# Phase-space ratio of inverse to direct photoemission

Dear colleague,

The signal in inverse photoemission is tied to that in direct photoemission by a ratio that contains no matrix element. For one pair of electron states and one photon polarisation, the cross-sections per unit solid angle obey

$$\mathcal R\equiv\frac{d\sigma_{\rm IPE}/d\Omega_q}{d\sigma_{\rm PE}/d\Omega_k}=\left(\frac{q}{k}\right)^2=\frac{(h\nu)^2}{2mc^2E_k}.$$

The six problems below build this up and then apply it to the conduction band edge of an oxide.

**Conventions and premises.** The vacuum wavevectors of photon and electron are $\mathbf q$ and $\mathbf k$, with lengths $q$ and $k$. The kinetic energy $E_k=\hbar^2k^2/2m$ is counted from the vacuum level and is non-relativistic. The target is a finite, fixed piece of oxide with independent electrons, a real local potential and no spin-dependent forces. Its level $b$ is a non-degenerate bound orbital, so its wavefunction can be chosen real. Light is treated as vacuum plane waves and to first order in the coupling. All states are normalised in a volume $V$.

In the direct process an electron that occupies $b$ absorbs a photon and leaves. In the inverse process an incoming electron drops into the empty $b$ and emits a photon. For a conduction band edge, the direct partner is therefore emission from an *occupied* edge state, not from the valence band.

## Problem 1: One matrix element for both processes

A photon $(\mathbf q,\boldsymbol\varepsilon)$ ejects an electron into direction $\mathbf k$. Show that the retraced process, electron $-\mathbf k$ in and photon $(-\mathbf q,\boldsymbol\varepsilon^*)$ out, has a matrix element of the same modulus.

**Solution.** The coupling is $(e/m)\,\mathbf A\cdot\mathbf p$. Absorbing the single photon present and emitting into an empty mode carry the same field amplitude, so both processes share the prefactor

$$g=\frac em\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}},\qquad \omega=cq.$$

The ejected electron is described by $\psi_{\mathbf k}^{(-)}$, a plane wave $\mathbf k$ plus incoming scattered waves. With $D=e^{i\mathbf q\cdot\mathbf r}\,\boldsymbol\varepsilon\cdot\mathbf p$,

$$M_{\rm PE}=g\int\psi_{\mathbf k}^{(-)*}\,D\,b\;d^3r .$$

Complex conjugation turns $\psi_{\mathbf k}^{(-)}$ into a plane wave $-\mathbf k$ plus outgoing scattered waves. That is the state of the incoming electron in the retraced process. The emission operator for $(-\mathbf q,\boldsymbol\varepsilon^*)$ is

$$\left(e^{-i\mathbf q\cdot\mathbf r}\boldsymbol\varepsilon^*\cdot\mathbf p\right)^\dagger=\boldsymbol\varepsilon\cdot\mathbf p\;e^{i\mathbf q\cdot\mathbf r}=D,$$

where the last step uses $\boldsymbol\varepsilon\cdot\mathbf q=0$. Since $b$ vanishes far away, integration by parts gives

$$M_{\rm IPE}=g\int b\,D\,\psi_{\mathbf k}^{(-)*}\,d^3r=-M_{\rm PE}.$$

Hence $|M_{\rm IPE}|^2=|M_{\rm PE}|^2\equiv|M|^2$.

## Problem 2: Counting the final states

Find the number of final states per unit energy and solid angle, for one electron spin and for one photon polarisation.

**Solution.** A volume $V$ holds $V/(2\pi)^3$ plane waves per unit volume of wavevector space. For a particle of wavevector $\kappa$ and energy $E$ this gives $\rho=V\kappa^2(d\kappa/dE)/(2\pi)^3$.

For the electron, $dk/dE=m/(\hbar^2k)$. For the photon, $dq/dE=1/(\hbar c)$. Thus

$$\rho_e=\frac{V}{(2\pi)^3}\frac{mk}{\hbar^2},\qquad \rho_\gamma=\frac{V}{(2\pi)^3}\frac{q^2}{\hbar c}.$$

## Problem 3: The two cross-sections

Combine the matrix element and the state counts into differential cross-sections, and form their ratio.

**Solution.** Fermi's golden rule gives the rate per solid angle as $(2\pi/\hbar)|M|^2\rho$. The cross-section is this rate divided by the incident flux density. One photon in $V$ has flux density $c/V$, and one electron has $\hbar k/(mV)$. Therefore

$$\frac{d\sigma_{\rm PE}}{d\Omega_k}=\frac{2\pi}{\hbar}|M|^2\rho_e\frac Vc=\frac{V^2mk}{4\pi^2\hbar^3c}|M|^2,$$

$$\frac{d\sigma_{\rm IPE}}{d\Omega_q}=\frac{2\pi}{\hbar}|M|^2\rho_\gamma\frac{mV}{\hbar k}=\frac{V^2mq^2}{4\pi^2\hbar^3c\,k}|M|^2 .$$

Division removes $|M|^2$ and $V$ and leaves $\mathcal R=q^2/k^2$. One factor $1/k$ comes from the incident electron flux in the inverse process, the other from the electron state count in the direct one.

## Problem 4: A check by thermal equilibrium

Put the target in a cavity with electrons and photons at temperature $T$ and chemical potential $\mu$. Recover the ratio without using the golden rule.

**Solution.** Let $f_k$ and $f_b$ be the Fermi occupations of the free state and of $b$, for one spin. Let $N=1/(e^{h\nu/k_BT}-1)$ be the photon occupation. The electron flux density in $dE\,d\Omega_k$ is

$$f_k\,\frac{k^2\,dk\,d\Omega_k}{(2\pi)^3}\,\frac{\hbar k}{m}=f_k\,\frac{k^2\,dE\,d\Omega_k}{(2\pi)^3\hbar},$$

and the photon flux density is the same expression with $N$, $q$ and $d\Omega_q$. Detailed balance equates capture, including stimulated emission, with ejection:

$$k^2\frac{d\sigma_{\rm IPE}}{d\Omega_q}\,f_k(1-f_b)(1+N)=q^2\frac{d\sigma_{\rm PE}}{d\Omega_k}\,f_b(1-f_k)N .$$

Now $f/(1-f)=e^{-(E-\mu)/k_BT}$ and $(1+N)/N=e^{h\nu/k_BT}$. Because the two electron energies differ by $h\nu$, the occupation factors on the two sides are equal. What remains is $k^2\,d\sigma_{\rm IPE}/d\Omega_q=q^2\,d\sigma_{\rm PE}/d\Omega_k$, the result of Problem 3.

## Problem 5: Energies, spin and polarisation

Express $\mathcal R$ through energies for a level at depth $\chi$ below the vacuum level. Then find the ratio for an unpolarised experiment.

**Solution.** Insert $q=h\nu/(\hbar c)$ and $k^2=2mE_k/\hbar^2$. Energy conservation requires $h\nu=E_k+\chi$, so

$$\mathcal R=\frac{(h\nu)^2}{2mc^2E_k}=\frac{(E_k+\chi)^2}{2mc^2E_k}.$$

The photon energy exceeds the electron energy by $\chi$. The derivative

$$\frac{d\mathcal R}{dE_k}=\frac{E_k^2-\chi^2}{2mc^2E_k^2}$$

vanishes at $E_k=\chi$, where $\mathcal R$ has its minimum $2\chi/(mc^2)$. Above that energy the ratio rises.

Now let the detectors accept both spins and both polarisations. Write $s_1,s_2$ for the direct cross-sections of one electron at the two polarisations.

- **Inverse:** with $b$ empty, an electron of either spin can enter. The photon detector adds the polarisations, which gives $\mathcal R(s_1+s_2)$.
- **Direct, one electron in $b$:** unpolarised light averages the polarisations, which gives $(s_1+s_2)/2$. The ratio is $2\mathcal R$.
- **Direct, two electrons in $b$:** the direct signal doubles, and the ratio is $\mathcal R$.

## Problem 6: The conduction band edge of HfO₂

An electron of kinetic energy 10 eV enters the empty conduction band edge. Represent HfO₂ by a model gate oxide with an assumed electron affinity $\chi$ of 2 eV. Find $\mathcal R$ and the electron flux needed to match the direct count rate.

**Solution.** The affinity is the depth of the band edge below the vacuum level, so the photon energy is $h\nu=E_k+\chi=$ 12 eV. The steps are:

| Quantity | Value for the model oxide |
|---|---|
| photon wavevector $q$ | 0.0608 nm⁻¹ |
| electron wavevector $k$ | 16.2 nm⁻¹ |
| $\mathcal R=(q/k)^2$ | 1.41 × 10⁻⁵ |
| $2\mathcal R$ (unpolarised, one electron in the direct process) | 2.82 × 10⁻⁵ |
| minimum of $\mathcal R$, reached at $E_k=\chi$ | 7.83 × 10⁻⁶ |

Setting $h\nu$ equal to $E_k$ would give 9.78 × 10⁻⁶ instead. The affinity raises this by the factor $(1+\chi/E_k)^2=$ 1.44.

The plot below shows $\mathcal R$ against the electron's kinetic energy at a fixed affinity of 2 eV, together with the result of setting $h\nu=E_k$. The full ratio falls to its minimum at $E_k=\chi$ and then rises, while the simplified one is a straight line that has no minimum there. The full ratio lies above this line throughout, and the gap is widest at low kinetic energy.

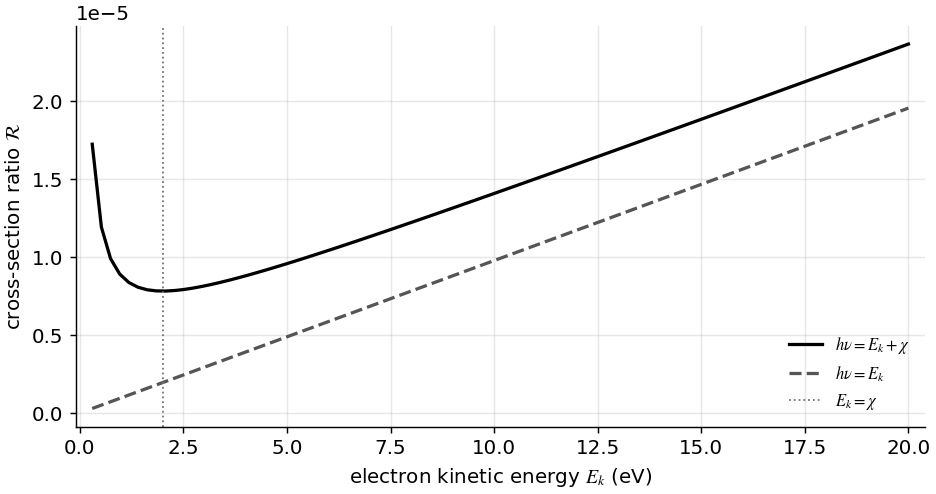

For a count rate, multiply the cross-section by the incident flux density and by the small solid angle of the detector. Take equal solid angles, equal detector efficiencies and one resolved spin and polarisation. Equal count rates then require

$$\frac{J_e}{J_\gamma}=\frac1{\mathcal R},$$

which is 7.10 × 10⁴ incident electrons per incident photon. In the unpolarised comparison with one electron in the edge orbital, the requirement halves to 3.55 × 10⁴.

These numbers belong to the model oxide. A different affinity enters through $h\nu=E_k+\chi$, while the matrix element of the edge state has dropped out of the ratio.